# Mask reuse distance on a hexagonal hole array

## 1. Premises and conventions

The hole centres form an infinite triangular lattice $\Lambda$ in the plane. The pitch $p$ is the centre-to-centre distance of nearest neighbours, so each hole has six neighbours at distance $p$. With

$$\mathbf a_1=p\,(1,0),\qquad \mathbf a_2=p\left(\tfrac12,\tfrac{\sqrt3}{2}\right),$$

the hole centres are the points $m\mathbf a_1+n\mathbf a_2$ with integers $m,n$.

A decomposition assigns each hole to one of $k$ masks, where $k\ge1$ is an integer. No periodicity or other regularity of the assignment is assumed, and a mask may be empty. The reuse distance $d$ is the smallest centre-to-centre distance between two different holes on the same mask, taken over all masks. All distances are those of the intended layout, without overlay error.

Three statements are derived:

1. Every decomposition obeys $d\le p\sqrt k$.
2. Some decomposition has $d=p\sqrt k$ if and only if $k=i^2+ij+j^2$ for integers $i,j$.
3. For any $k$, the largest possible reuse distance is $p\sqrt{L(k)}$, where $L(k)$ is the largest integer of the form $i^2+ij+j^2$ that does not exceed $k$.

## 2. Distances that occur in the lattice

Two holes differ by a vector $m\mathbf a_1+n\mathbf a_2$. Since $\mathbf a_1\cdot\mathbf a_1=\mathbf a_2\cdot\mathbf a_2=p^2$ and $\mathbf a_1\cdot\mathbf a_2=p^2/2$,

$$|m\mathbf a_1+n\mathbf a_2|^2=p^2\,(m^2+mn+n^2). \tag{1}$$

The form $m^2+mn+n^2=(m+n/2)^2+3n^2/4$ is positive unless $m=n=0$. For two different holes it is therefore a positive integer.

Infinitely many holes share $k$ masks, so at least one mask holds two or more holes, and same-mask pairs exist. Their squared distances, divided by $p^2$, are positive integers. A non-empty set of positive integers has a least member, so $d$ exists and is attained by some pair. It also follows that $d^2/p^2$ is itself an integer of the form $i^2+ij+j^2$.

## 3. The smallest triangle in a saturated set

The upper bound rests on how densely points can lie when no two are closer than $d$. Let $S$ be the set of holes on one non-empty mask. Any two of its points are at least $d$ apart.

**Saturation.** Consider all point sets of the plane that contain $S$ and whose points are at least $d$ apart. The union of any chain of such sets, ordered by inclusion, is again such a set, because any two of its points already lie together in one member of the chain. By Zorn's lemma there is a maximal set $M\supseteq S$. The added points need not be lattice points. Maximality means that every point of the plane lies at a distance less than $d$ from some point of $M$; otherwise that point could be added.

**Triangulation.** The set $M$ has a positive least separation, and every point of the plane lies within a bounded distance of it. Under these conditions $M$ has a Delaunay triangulation: triangles with vertices in $M$ tile the plane edge to edge, and the open disc bounded by the circumcircle of each triangle contains no point of $M$. If more than three points lie on one such circle, their convex polygon is cut into triangles by diagonals, which keeps both properties.

**Circumradius.** Let a triangle have circumradius $R$. Its circumcentre is at distance $R$ from the three vertices, and no point of $M$ is closer. By saturation some point of $M$ is closer than $d$, hence

$$R<d. \tag{2}$$

**Angles.** Let the angles be $\alpha\le\beta\le\gamma$. The side opposite $\alpha$ has length $2R\sin\alpha$ by the law of sines, and it is at least $d$. With (2),

$$\sin\alpha\ge\frac{d}{2R}>\frac12 .$$

The smallest angle satisfies $\alpha\le\pi/3$, so $\alpha>\pi/6$. Then $\beta\ge\alpha>\pi/6$ as well, and

$$\gamma=\pi-\alpha-\beta<\frac{2\pi}{3}.$$

The largest angle also satisfies $\gamma\ge\pi/3$. On the interval from $\pi/3$ to $2\pi/3$ the sine is at least $\sqrt3/2$.

**Area.** The two sides that enclose $\gamma$ are each at least $d$ long. The area $T$ of the triangle is half their product times $\sin\gamma$, so

$$T\ge\frac12\,d^2\,\frac{\sqrt3}{2}=\frac{\sqrt3}{4}\,d^2. \tag{3}$$

The right-hand side is the area of the equilateral triangle of side $d$.

## 4. How many holes one mask can carry

Take a disc of radius $\rho$ about the origin, and let $N_M$ be the number of points of $M$ in it. Let $t$ be the number of triangles with at least one vertex in this disc.

Around each point of $M$ the triangle angles add up to $2\pi$. Summed over the $N_M$ points, they give $2\pi N_M$. Every angle in this sum belongs to one of the $t$ triangles, and the angles of one triangle add up to $\pi$. Therefore $2\pi N_M\le\pi t$, or

$$t\ge2N_M. \tag{4}$$

Each of the $t$ triangles lies in its circumdisc, whose diameter is less than $2d$ by (2). All its points are thus within $2d$ of its vertex in the disc, and the triangle lies inside the concentric disc of radius $\rho+2d$. The triangles do not overlap. Their total area is at most the area of the larger disc, and (3) and (4) give

$$2N_M\,\frac{\sqrt3}{4}\,d^2\le\pi(\rho+2d)^2 .$$

The mask's own holes form a subset of $M$. Their number $N_S$ in the disc of radius $\rho$ therefore obeys

$$N_S\le N_M\le\frac{2\pi(\rho+2d)^2}{\sqrt3\,d^2}. \tag{5}$$

This holds for each mask and each $\rho>0$; for an empty mask it holds trivially.

## 5. The upper bound

The number $N_\Lambda$ of all holes in the same disc is now bounded from below. The points of the plane nearest to a given hole fill a regular hexagon about it. These hexagons tile the plane, one per hole, and each has the area of the lattice cell,

$$A=\frac{\sqrt3}{2}\,p^2. \tag{6}$$

The corners of a hexagon are at distance $p/\sqrt3$ from its centre, which is less than $p$. Let $\rho>p$. Any point within $\rho-p$ of the origin lies in a hexagon whose centre is less than $p$ away, so that centre lies in the disc of radius $\rho$. The hexagons of the $N_\Lambda$ holes thus cover the disc of radius $\rho-p$, and

$$N_\Lambda\ge\frac{\pi(\rho-p)^2}{A}=\frac{2\pi(\rho-p)^2}{\sqrt3\,p^2}. \tag{7}$$

The $N_\Lambda$ holes are shared among $k$ masks. By the pigeonhole principle at least one mask has $N_S\ge N_\Lambda/k$ of them. Which mask this is may depend on $\rho$, but (5) holds for every mask. Combining (5) and (7),

$$\frac{2\pi(\rho-p)^2}{\sqrt3\,k\,p^2}\le\frac{2\pi(\rho+2d)^2}{\sqrt3\,d^2},$$

which rearranges to

$$\frac{d^2}{p^2}\le k\left(\frac{\rho+2d}{\rho-p}\right)^2 .$$

The left side does not depend on $\rho$. As $\rho\to\infty$ at fixed $d$ and $p$, the bracket tends to 1, and

$$\boxed{\,d\le p\sqrt k\,} \tag{8}$$

for every assignment of the holes to $k$ masks.

## 6. Decompositions that reach the bound

**Necessity.** Suppose $d=p\sqrt k$. Then $k=d^2/p^2$, and Section 2 shows that this number has the form $i^2+ij+j^2$.

**Sufficiency.** Suppose $k=i^2+ij+j^2\ge1$ with integers $i,j$. Define

$$\mathbf b_1=i\,\mathbf a_1+j\,\mathbf a_2$$

and let $\mathbf b_2$ be $\mathbf b_1$ turned anticlockwise by $\pi/3$. This rotation takes $\mathbf a_1$ to $\mathbf a_2$ and $\mathbf a_2$ to $\mathbf a_2-\mathbf a_1$. Hence

$$\mathbf b_2=i\,\mathbf a_2+j(\mathbf a_2-\mathbf a_1)=-j\,\mathbf a_1+(i+j)\,\mathbf a_2 ,$$

which is again a lattice vector. The integer combinations $u\mathbf b_1+v\mathbf b_2$ form a sublattice $\Lambda'$ of $\Lambda$.

*Number of classes.* Put two holes in the same class if their difference lies in $\Lambda'$. The cell spanned by $\mathbf b_1,\mathbf b_2$ has the area

$$A'=A\,\det\begin{pmatrix} i&-j\\ j&i+j\end{pmatrix}=A\,(i^2+ij+j^2)=kA. \tag{9}$$

Let $q$ be the number of classes. Choose one hole from each class and attach to it a half-open cell of $\Lambda$, spanned by $\mathbf a_1,\mathbf a_2$. The translates of these $q$ cells by the vectors of $\Lambda'$ are the cells attached to all holes, each occurring once, so they tile the plane. The union of the $q$ cells is therefore a fundamental region of $\Lambda'$. All measurable fundamental regions of one lattice have equal area, so $qA=A'=kA$ and $q=k$. Each class is given its own mask, which uses exactly $k$ masks.

*Distance within a class.* Two different holes on one mask differ by $u\mathbf b_1+v\mathbf b_2$ with integers $u,v$ that are not both zero. The vectors $\mathbf b_1,\mathbf b_2$ have equal length and enclose the angle $\pi/3$, as $\mathbf a_1,\mathbf a_2$ do. By (1), $|\mathbf b_1|^2=kp^2$, and therefore

$$|u\mathbf b_1+v\mathbf b_2|^2=k\,p^2\,(u^2+uv+v^2)\ge k\,p^2. \tag{10}$$

Equality holds for $u=1$, $v=0$. The reuse distance is thus $d=p\sqrt k$, and the bound (8) is reached. Each mask carries a triangular lattice of pitch $p\sqrt k$.

Examples are $k=3$ from $(i,j)=(1,1)$, $k=4$ from $(2,0)$ and $k=7$ from $(2,1)$.

## 7. The best distance for any number of masks

Let $L(k)$ be the largest integer of the form $i^2+ij+j^2$ that does not exceed $k$. It exists for every $k\ge1$, because $1$ has this form with $(i,j)=(1,0)$.

By Section 2, $d^2/p^2$ has the form $i^2+ij+j^2$, and by (8) it does not exceed $k$. Hence $d^2/p^2\le L(k)$. Conversely, the construction of Section 6 with $L(k)$ masks gives $d=p\sqrt{L(k)}$, and the other $k-L(k)$ masks may stay empty. The largest reuse distance is therefore

$$d_{\max}(k)=p\sqrt{L(k)}. \tag{11}$$

The result is unchanged if every mask must be used. One hole is then moved to each empty mask. This creates no new same-mask pair, so the reuse distance does not fall, and by the bound just derived it cannot rise above $p\sqrt{L(k)}$.

## 8. Illustration: storage-node pads on four masks

An array of storage-node pads has a nearest-neighbour pitch of $p=$ 36 nm and is split onto $k=$ 4 masks. The word honeycomb here describes the hexagonal cells around the pads. The pad centres are the centres of these cells and form the triangular lattice of Section 1.

**Assignment.** The representation $4=2^2+2\cdot0+0^2$ gives $\mathbf b_1=2\mathbf a_1$ and $\mathbf b_2=2\mathbf a_2$. Two pads share a mask when their indices $m$ differ by an even number and their indices $n$ do too. A mask number from 0 to 3 that expresses this is

$$c(m,n)=(m\bmod2)+2\,(n\bmod2).$$

Rows with even $n$ alternate between masks 0 and 1, and rows with odd $n$ alternate between masks 2 and 3.

**Check of the near neighbours.** Up to sign, the index differences of the shortest lattice vectors are as follows.

| Distance | Index differences $(m,n)$ | Same mask |
|---|---|---|
| $p$ | $(1,0),\ (0,1),\ (1,-1)$ | no |
| $\sqrt3\,p$ | $(1,1),\ (2,-1),\ (1,-2)$ | no |
| $2p$ | $(2,0),\ (0,2),\ (2,-2)$ | yes |

Each difference in the first two rows contains an odd entry, so the pads are on different masks. The reuse distance is

$$d=p\sqrt4=2p ,$$

that is, 72 nm. The array has 8.91 × 10¹⁰ pads per cm², and each mask carries 2.23 × 10¹⁰ pads per cm².

**Independent check of the optimum.** Take one pad and its six nearest neighbours. The distances among these seven pads are $p$, $\sqrt3\,p$ and $2p$. With four masks, two of the seven must share a mask, so no assignment gives more than $2p$. This argument needs no infinite array: on any finite array that contains such a group of seven, the assignment above is optimal.

**A numbering that falls short.** The rule $c'(m,n)=(m+2n)\bmod4$ also uses four masks equally. It gives pads with the index difference $(2,-1)$ the same mask, since $2-2=0$. The differences $(1,0)$, $(0,1)$ and $(1,-1)$ change $m+2n$ by $1$, $2$ and $-1$, so nearest neighbours are separated. The reuse distance of this rule is $\sqrt3\,p$, or 62.4 nm, which three masks already provide. The number of masks alone does not secure the bound; the assignment matters too.

**Other mask counts.** At the same pitch, (8) and (11) give the following values.

| Masks $k$ | Bound $p\sqrt k$ (nm) | $L(k)$ | Largest reuse distance (nm) |
|---|---|---|---|
| 1 | 36 | 1 | 36 |
| 2 | 50.9 | 1 | 36 |
| 3 | 62.4 | 3 | 62.4 |
| 4 | 72 | 4 | 72 |
| 5 | 80.5 | 4 | 72 |
| 6 | 88.2 | 4 | 72 |
| 7 | 95.2 | 7 | 95.2 |

A second mask does not increase the reuse distance over a single mask, and a fifth or sixth does not increase it over four.

**Choice of the mask count.** Let a single mask require an assumed centre-to-centre distance of at least 70 nm. Three masks provide at most 62.4 nm and fail this condition. Four masks provide 72 nm and meet it. For this model requirement, four is the smallest sufficient number of masks, and the assignment $c(m,n)$ realises it.

The largest reuse distance meets the bound $p\sqrt k$ only at certain mask counts and stays level until the next of them, and it first exceeds the required distance at four masks. Both distances are plotted against the number of masks $k$ for the pitch of 36 nm, with the assumed requirement of 70 nm as a horizontal line. Only integer $k$ have a meaning; the bound is drawn as a continuous curve to guide the eye.

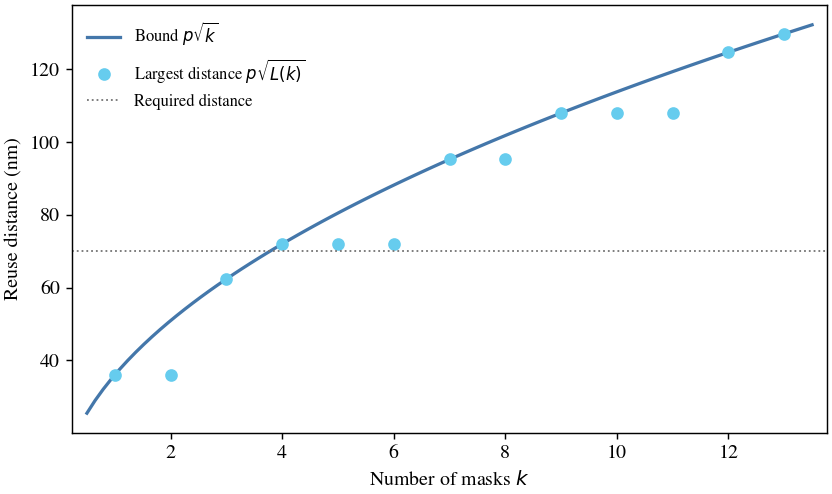

